# Bohr's stopping number: limits and scaling

## 1. Model and dimensional analysis

An ion of fixed charge $Z_1q$, mass $M$ and energy $E=Mv^2/2$, with $v\ll c$, moves along a straight path $s$ through independent electrons of mass $m\ll M$ and density $n$. Each electron starts at rest and is bound isotropically with angular frequency $\omega$. Here $q$ is the elementary charge and $e^2=q^2/4\pi\varepsilon_0$. With energy transfer $T(p)$ at impact parameter $p$, the stopping force is

$$S=-\frac{dE}{ds}=n\int_0^\infty 2\pi p\,T(p)\,dp .$$

The ratio $S/n$ depends on $Z_1e^2$, $m$, $v$ and $\omega$. Four quantities with three independent dimensions form one dimensionless group, so

$$S=\frac{4\pi nZ_1^2e^4}{mv^2}\,L(\xi),\qquad \xi=\frac{mv^3}{Z_1e^2\omega}=\frac Ra, \tag{1}$$

where $a=Z_1e^2/mv^2$ is the Coulomb length and $R=v/\omega$ the adiabatic radius. Large $\xi$ means high speed, low charge or weak binding; small $\xi$ means the reverse.

## 2. Matching

**Close collisions, $p\ll R$.** The collision time $p/v$ is short compared with $1/\omega$, so the electron is treated as free. Rutherford's relation $\tan(\theta/2)=a/p$ for the deflection in the ion's frame gives

$$T=2mv^2\sin^2\frac\theta2=\frac{2Z_1^2e^4}{mv^2}\,\frac1{p^2+a^2}.$$

**Distant collisions, $p\gg a$.** The displacement during the collision is at most of order $(Z_1e^2/mp^2)(p/v)^2=a$, so the force is evaluated at the equilibrium position: $\mathbf F=Z_1e^2(p,vt)/(p^2+v^2t^2)^{3/2}$. With $x=p/R$ and modified Bessel functions $K_0$, $K_1$, the oscillator gains

$$T=\frac1{2m}\left|\int_{-\infty}^{\infty}\mathbf F\exp(i\omega t)\,dt\right|^2=\frac{2Z_1^2e^4}{mv^2p^2}\,x^2\left[K_1^2(x)+K_0^2(x)\right].$$

Join the two forms at $p_0=x_0R$. Since $(xK_0K_1)'=-x(K_0^2+K_1^2)$, integration gives

$$L=\tfrac12\ln(1+\xi^2x_0^2)+x_0K_0(x_0)K_1(x_0). \tag{2}$$

Write $p_0=\lambda\sqrt{aR}$, so that $x_0=\lambda/\sqrt\xi$, with $\lambda$ fixed and of order one. Both premises hold at the cut when $\xi\gg1$.

## 3. Limits in ξ

**Large $\xi$.** Put $\ell=\ln(C/x_0)$, where $C=2\exp(-\gamma)=$ 1.123 and $\gamma$ is Euler's constant. The series

$$K_0=\ell+\tfrac14x_0^2(\ell+1)+\dots,\qquad x_0K_1=1-\tfrac12x_0^2\left(\ell+\tfrac12\right)+\dots$$

turn the distant term into $\ell+x_0^2(\tfrac14-\tfrac12\ell^2)+\dots$. The close term is $\ln(\xi x_0)+1/(2\xi^2x_0^2)+\dots$. In the sum $\ln x_0$ cancels:

$$L=\ln(C\xi)+\frac1\xi\left[\frac1{2\lambda^2}+\lambda^2\left(\frac14-\frac{\ell^2}2\right)\right]+O\!\left(\frac{\ln^2\xi}{\xi^2}\right).$$

The correction belongs to the matched expression (2) and depends on the cut. It vanishes as $\xi\to\infty$, leaving Bohr's result:

$$\boxed{L_{\rm B}=\ln\frac{Cmv^3}{Z_1e^2\omega}} \tag{3}$$

**Small $\xi$.** Now $a>R$, no cut satisfies both premises, and (2) is a formal continuation. Its distant term falls as $(\pi/2)\exp(-2x_0)$, so the close term supplies the power series:

$$L=\tfrac12\lambda^2\xi-\tfrac14\lambda^4\xi^2+\dots,\qquad S\simeq\frac{2\pi\lambda^2nZ_1e^2v}{\omega}.$$

Here $\lambda$ enters the leading term, so matching does not determine the stopping in this regime.

## 4. Scaling and crossovers

The regimes meet at $\xi=1$, that is, at $v_c=(Z_1e^2\omega/m)^{1/3}$. Equations (1) and (3) give

$$S=S_c\,\xi^{-2/3}\ln(C\xi),\qquad S_c=\frac{4\pi nZ_1^2e^4}{mv_c^2}\propto nZ_1^{4/3}\omega^{-2/3}.$$

This curve crosses zero at $\xi=1/C$. Its local exponents are

$$\frac{\partial\ln S}{\partial\ln v}=-2+\frac3{L_{\rm B}},\qquad \frac{\partial\ln S}{\partial\ln Z_1}=2-\frac1{L_{\rm B}},\qquad \frac{\partial\ln S}{\partial\ln\omega}=-\frac1{L_{\rm B}}.$$

Thus $S$ approaches the power law $Z_1^2/v^2$ with exponent corrections of order $1/L_{\rm B}$. Its maximum in $v$ lies at $L_{\rm B}=3/2$, or $\xi=\exp(3/2)/C$, at an energy proportional to $M(Z_1\omega)^{2/3}$.

## 5. The quantum parameter

Admitting $\hbar$ adds a second group, $\kappa=2Z_1e^2/\hbar v$, the ratio of $2a$ to the reduced wavelength $\hbar/mv$. Then $\kappa\xi=2mv^2/\hbar\omega$. For $v\ll c$, $\xi\gg1$ and $\kappa\xi\gg1$, Bloch's formula reads

$$L=\ln(\kappa\xi)-\gamma-\operatorname{Re}\psi(1+i\kappa/2),$$

with $\psi$ the digamma function.

**Large $\kappa$.** Stirling's series gives $\operatorname{Re}\psi=\ln(\kappa/2)+1/(3\kappa^2)+\dots$, so

$$L=L_{\rm B}-\frac1{3\kappa^2}+\dots$$

**Small $\kappa$.** The Taylor series gives $\operatorname{Re}\psi=-\gamma+\zeta(3)\kappa^2/4+\dots$, with $\zeta$ the Riemann zeta function. This leaves Bethe's logarithm and its correction:

$$L=\ln\frac{2mv^2}{\hbar\omega}-\frac{\zeta(3)}4\kappa^2+\dots$$

The two logarithms cross at $\kappa=C$. Equation (3) therefore rests on $\xi\gg1$ and $\kappa\gg1$, or $v_c\ll v\ll2Z_1e^2/\hbar$. Such a window requires the speed-independent product

$$\xi\kappa^3=\frac{8Z_1^2E_h}{\hbar\omega},\qquad E_h=\frac{me^4}{\hbar^2},$$

to be large.

## 6. Phosphorus at 50 MeV in aluminium

Take $M=$ 30.974 amu and assume a bare ion, $Z_1=$ 15. Represent aluminium by a model solid with assumed values $\hbar\omega=$ 150 eV and $n=$ 8 × 10²³ cm⁻³. All results below are the model's.

The speed is $v/c=$ 0.0589, so $a=$ 0.0122 nm and $R=$ 0.0774 nm. The groups are $\xi=$ 6.35 and $\kappa=$ 3.72, with $\xi\kappa^3=$ 327. Equations (3) and (1) give

**$L_{\rm B}=$ 1.96 and $S=$ 5.20 keV/nm.**

The local exponents in $v$, $Z_1$ and $\omega$ are −0.473, 1.49 and −0.509.

| Landmark | $\xi$ | $E$ (MeV) |
|---|---|---|
| Zero of $L_{\rm B}$ | 0.891 | 13.5 |
| $a=R$ | 1 | 14.6 |
| Maximum of $S$ from (3) | 3.99 | 36.7 |
| Bohr–Bethe crossover, $\kappa=C$ | 231 | 548 |

The ion lies above the maximum and on the classical side of the quantum crossover. Bloch's formula shifts $L_{\rm B}$ by −0.0249, against −0.0241 from the leading correction.

For $\lambda=1/2$, 1 and 2, all of which place the cut between $a$ and $R$, equation (2) gives $L=$ 2.16, 1.98 and 2.03. The spread, 0.18, exceeds the magnitude of the Bloch shift: at this energy the choice of cut affects $L$ more than the quantum correction does.

Bohr's logarithm (3) is compared below with the matched expression (2) for these three cuts as a function of $\xi$, with the phosphorus ion marked at $\xi=$ 6.35. At large $\xi$ the matched curves approach $L_{\rm B}$ whatever the cut. Near and below $\xi=1$, where (2) becomes a formal continuation, they stay positive but differ by a sizeable fraction of $L$, while $L_{\rm B}$ turns negative below $\xi=$ 0.891.

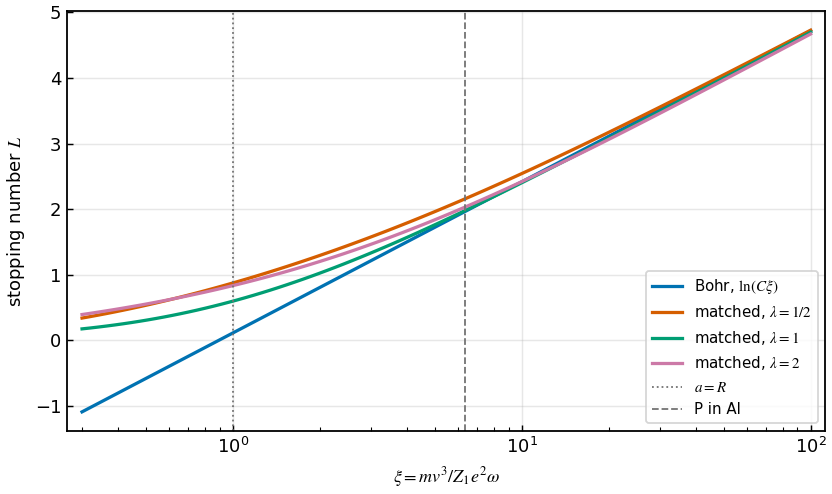

